# Bending-limited etch depth beneath a pinned catalyst strip

A catalyst strip of length $l$ and thickness $t$ spans a semiconductor surface in an etching liquid and is clamped at both ends. Van der Waals attraction pulls it after the receding etch front, and its bending stiffness pulls it back. The problems below find the greatest midpoint depth at which the strip can still follow the front, and apply the result to silver.

**Conventions and premises**

- The coordinate $x$ runs along the strip from $0$ to $l$. The deflection $w(x)$ is positive toward the substrate. Clamping means $w=w'=0$ at both ends.
- Before etching, the strip is flat and lies at a gap $h$ above a flat substrate. "Following the front" means that the gap equals $h$ along the whole strip. The etch depth at $x$ is then equal to $w(x)$.
- The gap is maintained by a thin one-sided stop, which can push the strip away from the substrate but cannot pull it.
- Slopes are small, the strip is thin compared with its length, and there is no initial tension. Strain along the width is zero, and nothing varies along the width. Forces and energies are given per unit width.
- Attraction, stop and elasticity supply the forces that matter in the model. The attraction is unretarded and pairwise additive, with the liquid included in an effective pair constant.

## Problem 1: The pull across the gap

An atom of the strip and an atom of the substrate at distance $r$ have the effective interaction energy $-C/r^6$, with $C>0$. The number densities are $\rho_1$ in the strip and $\rho_2$ in the substrate. Find the attractive pressure on a strip of thickness $t$ at gap $h$, treating the substrate as a locally flat half-space. When does it reduce to $A_H/(6\pi h^3)$?

**Solution.** Take one strip atom at height $z$ above the substrate. A substrate layer at vertical distance $y$ contributes, per unit layer thickness,

$$-C\rho_2\int_0^\infty \frac{2\pi s\,ds}{(s^2+y^2)^3}=-\frac{\pi C\rho_2}{2y^4},$$

where $s$ is the lateral distance. Summing the layers from $y=z$ to infinity gives the energy of the atom:

$$u(z)=-\frac{\pi C\rho_2}{6z^3}.$$

The force toward the substrate is $du/dz=\pi C\rho_2/(2z^4)$. Adding the forces on all strip atoms above a unit area gives

$$p_t=\rho_1\int_h^{h+t}\frac{\pi C\rho_2}{2z^4}\,dz=\frac{A_H}{6\pi}\left[\frac1{h^3}-\frac1{(h+t)^3}\right],\qquad A_H=\pi^2C\rho_1\rho_2 .$$

Here $A_H$ is the Hamaker constant. For $t\gg h$ the second term drops out, and the pressure becomes

$$p=\frac{A_H}{6\pi h^3}.$$

The fraction left out is $[h/(h+t)]^3$. Because the gap is the same everywhere, $p$ is uniform along the strip.

## Problem 2: The stiffness of the strip

The strip is isotropic, with Young's modulus $E$ and Poisson ratio $\nu$. Find its bending stiffness $D$ per unit width and the equation for $w$ under a downward load $q(x)$ per unit area.

**Solution.** The faces of a thin strip carry negligible normal stress in the bending model, so Hooke's law for the two in-plane directions reads

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E},\qquad \varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}.$$

Zero strain along the width requires $\sigma_y=\nu\sigma_x$. Therefore

$$\sigma_x=M\varepsilon_x,\qquad M=\frac{E}{1-\nu^2}.$$

We call $M$ the plate modulus. At distance $u$ from the midplane, bending produces a strain of magnitude $|u\,w''|$. The bending energy per unit area is

$$\frac12\int_{-t/2}^{t/2}M(u\,w'')^2\,du=\frac D2\,(w'')^2,\qquad D=\frac{Mt^3}{12}=\frac{Et^3}{12(1-\nu^2)}.$$

In equilibrium, the total energy

$$\int_0^l\left[\frac D2(w'')^2-q\,w\right]dx$$

is stationary for a prescribed load $q$. Vary $w$ and integrate the first term by parts twice. The boundary terms vanish because the clamps fix $w$ and $w'$, which leaves

$$D\,w''''=q(x).$$

## Problem 3: Deflection under a uniform pull

Let the full attraction $p$ act on the strip with no push from the stop. Find $w(x)$ and the midpoint deflection.

**Solution.** With $q=p$ constant, $w$ is a quartic polynomial whose leading coefficient is $p/(24D)$. Each clamp makes both $w$ and $w'$ vanish, so $x=0$ and $x=l$ are double roots. These four roots fix the polynomial:

$$w_p(x)=\frac{p\,x^2(l-x)^2}{24D}.$$

At the midpoint,

$$w_p(l/2)=\frac{p\,l^4}{384D}.$$

## Problem 4: Why this deflection is the following limit

While the strip follows the front, the stop may push back with a pressure $r(x)\ge0$. Show that no front profile can be followed to a midpoint depth greater than $w_p(l/2)$, and express this limit through the properties of the strip and the gap.

**Solution.** The net load is $q=p-r$, and so $q\le p$ everywhere. We need the effect of a load at $x$ on the midpoint deflection.

By the reciprocity theorem for linear elastic structures, the midpoint deflection due to a unit force at $x$ equals the deflection at $x$ due to a unit force at the midpoint. Call this function $G(x)$. On the left half it is a cubic that satisfies the clamp conditions:

$$G=x^2(a+bx).$$

Two conditions hold at the midpoint:

- Symmetry gives $G'(l/2)=0$, so $a=-3bl/4$.
- The unit force makes $G'''$ jump by $1/D$. Since $G'''$ is odd about the midpoint, it equals $-1/(2D)$ on the left, so $b=-1/(12D)$.

Hence

$$G(x)=\frac{x^2(3l-4x)}{48D},\qquad 0\le x\le \frac l2,$$

with its mirror image on the right half. This function is positive between the clamps. The midpoint deflection therefore obeys

$$w(l/2)=\int_0^l G\,(p-r)\,dx\;\le\;p\int_0^l G\,dx=\frac{p\,l^4}{384D}.$$

The integral reproduces the result of Problem 3. Any push from the stop between the clamps lowers the midpoint depth.

The bound can be approached. Let the front have the profile $\lambda w_p(x)$ with $0\le\lambda\le1$. The strip needs a net load $\lambda p$ to take this shape, and the stop supplies $r=(1-\lambda)p$. This reaction falls to zero at $\lambda=1$. A deeper profile of the same shape would require the stop to pull, which it cannot do.

Insert $p=A_H/(6\pi h^3)$ and $D=Et^3/[12(1-\nu^2)]$:

$$\boxed{\,d_{\max}=\frac{A_H\,l^4\,(1-\nu^2)}{192\pi\,E\,t^3h^3}\,}$$

This is the greatest midpoint depth compatible with force balance at the maintained gap $h$. Doubling the length raises it by a factor of 16, while doubling either the thickness or the gap lowers it by a factor of 8.

## Problem 5: A check on small deflection

Fixed ends force a bent strip to stretch. For the shape found in Problem 3, with midpoint deflection $d$, compare the restoring force from stretching with that from bending. Also find the steepest slope.

**Solution.** With $\xi=x/l$, the shape is

$$w=d\,f(\xi),\qquad f=16\,\xi^2(1-\xi)^2.$$

To second order in slope, the strip lengthens by $\frac12\int_0^l w'^2dx$. No load acts along the strip, so the tension is uniform and the mean strain is

$$\bar\varepsilon=\frac1{2l}\int_0^l w'^2dx=\frac{d^2}{2l^2}\int_0^1 f'^2d\xi=\frac{256}{105}\,\frac{d^2}{l^2}.$$

The stretching and bending energies per unit width are

$$U_s=\frac{Mtl}{2}\,\bar\varepsilon^{\,2},\qquad U_b=\frac{D d^2}{2l^3}\int_0^1 f''^2d\xi=\frac{512}{5}\,\frac{D d^2}{l^3}.$$

The corresponding restoring forces for this prescribed shape are the derivatives with respect to $d$. Using $D=Mt^3/12$, their ratio is

$$\frac{dU_s/dd}{dU_b/dd}=\frac{512}{735}\left(\frac dt\right)^2.$$

The comparison that decides whether stretching matters is thus between $d$ and $t$.

The slope is steepest where $f''=0$, at $\xi=\frac12(1\mp1/\sqrt3)$. Its magnitude there is

$$|w'|_{\max}=\frac{16}{3\sqrt3}\,\frac dl .$$

## Problem 6: The plate modulus of a silver strip

A single-crystal silver strip has its cube axes along its length, width and thickness. Express $M$, $E$ and $\nu$ through the cubic elastic constants, and evaluate them with the bulk values $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa (room temperature, compiled values by D. N. Blaschke).

**Solution.** Let $z$ point through the thickness. With $\varepsilon_y=0$ and a stress-free face,

$$\sigma_z=C_{12}\varepsilon_x+C_{11}\varepsilon_z=0\quad\Rightarrow\quad \varepsilon_z=-\frac{C_{12}}{C_{11}}\varepsilon_x .$$

The stress along the length is then

$$\sigma_x=C_{11}\varepsilon_x+C_{12}\varepsilon_z=M\varepsilon_x,\qquad M=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

Young's modulus and the Poisson ratio refer instead to a pull along a cube axis with both sides free. Setting the two lateral stresses to zero gives equal lateral strains $-\nu\varepsilon_x$, with

$$\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

Substitution confirms that $E/(1-\nu^2)=M$. The boxed formula therefore holds for this cubic crystal in this orientation, although the crystal need not be isotropic. The shear constant $C_{44}$ does not enter, because bending along a cube axis produces no shear strain in the thin-strip model.

For silver this gives $E=$ 43.4 GPa, $\nu=$ 0.430 and $M=$ 53.2 GPa.

## Problem 7: Replacing a stiffer strip by silver

A model reference strip is isotropic, with assumed $E_{\rm ref}=$ 80 GPa and assumed $\nu_{\rm ref}=$ 0.4. It is replaced by the silver strip of Problem 6, which has equal size and a lower Young's modulus. Both strips have the following data:

| Quantity | Value | Status |
|---|---:|---|
| Length $l$ | 400 nm | given |
| Thickness $t$ | 20 nm | given |
| Maintained gap $h$ | 2 nm | given |
| Hamaker constant $A_H$ | 2 × 10⁻¹⁹ J | assumed, equal for both |

Find both following limits, and check the premises for silver. By what factor would the reference strip have to be lengthened to reach the depth of the silver strip?

**Solution.** The attractive pressure is the same for both strips:

$$p=\frac{A_H}{6\pi h^3},$$

which equals 1.33 MPa. The boxed formula then gives

- for silver, $d_{\rm Ag}=$ 2.49 nm;
- for the reference strip, $d_{\rm ref}=$ 1.39 nm.

Size, gap and Hamaker constant cancel in the ratio:

$$\frac{d_{\rm Ag}}{d_{\rm ref}}=\frac{M_{\rm ref}}{M_{\rm Ag}}=\frac{E_{\rm ref}\,(1-\nu_{\rm Ag}^2)}{E_{\rm Ag}\,(1-\nu_{\rm ref}^2)}.$$

Its value is 1.79. The ratio of Young's moduli alone, $E_{\rm ref}/E_{\rm Ag}$, is 1.84; the Poisson ratios account for the difference.

Three quantities check the premises for the silver strip:

- The fraction of the pull omitted by taking $t\gg h$ is $[h/(h+t)]^3=$ 7.51 × 10⁻⁴.
- The restoring force from stretching, relative to that from bending, is 0.0108.
- The steepest slope is 0.0192.

All three are below one twentieth, so the simplified pressure and the small-deflection formula are consistent with the chosen data.

Since $d_{\max}\propto l^4/M$, equal depths require

$$\frac{l_{\rm ref}}{l}=\left(\frac{M_{\rm ref}}{M_{\rm Ag}}\right)^{1/4}.$$

The reference strip must be longer by a factor of 1.16, with thickness and gap unchanged.

The silver curve lies above the reference curve at every length shown, and both steepen as the strip gets longer. The curves give the following limit $d_{\max}$ against strip length, with $t=$ 20 nm, $h=$ 2 nm and $A_H=$ 2 × 10⁻¹⁹ J held fixed. The horizontal line marks the depth that silver reaches at $l=$ 400 nm; the reference strip reaches it at $l_{\rm ref}=$ 463 nm.

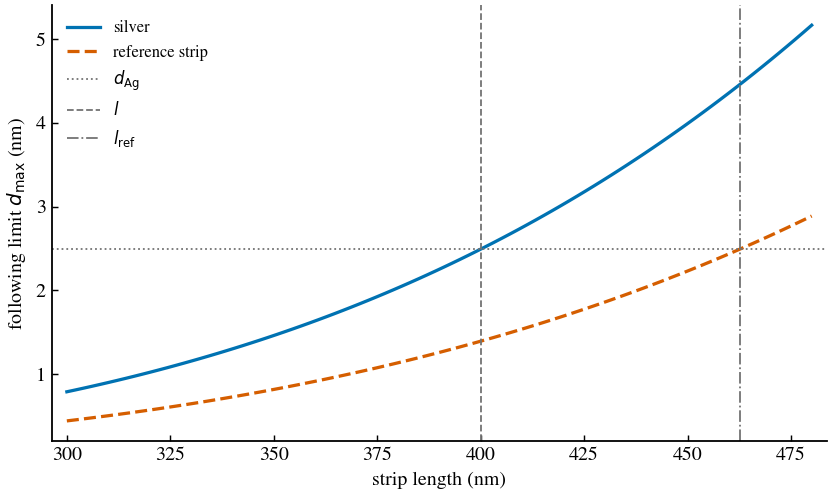

The depths in nanometres belong to the model with the assumed Hamaker constant. For equal size, gap and attraction, the silver strip follows the front deeper than the reference strip because its plate modulus is lower.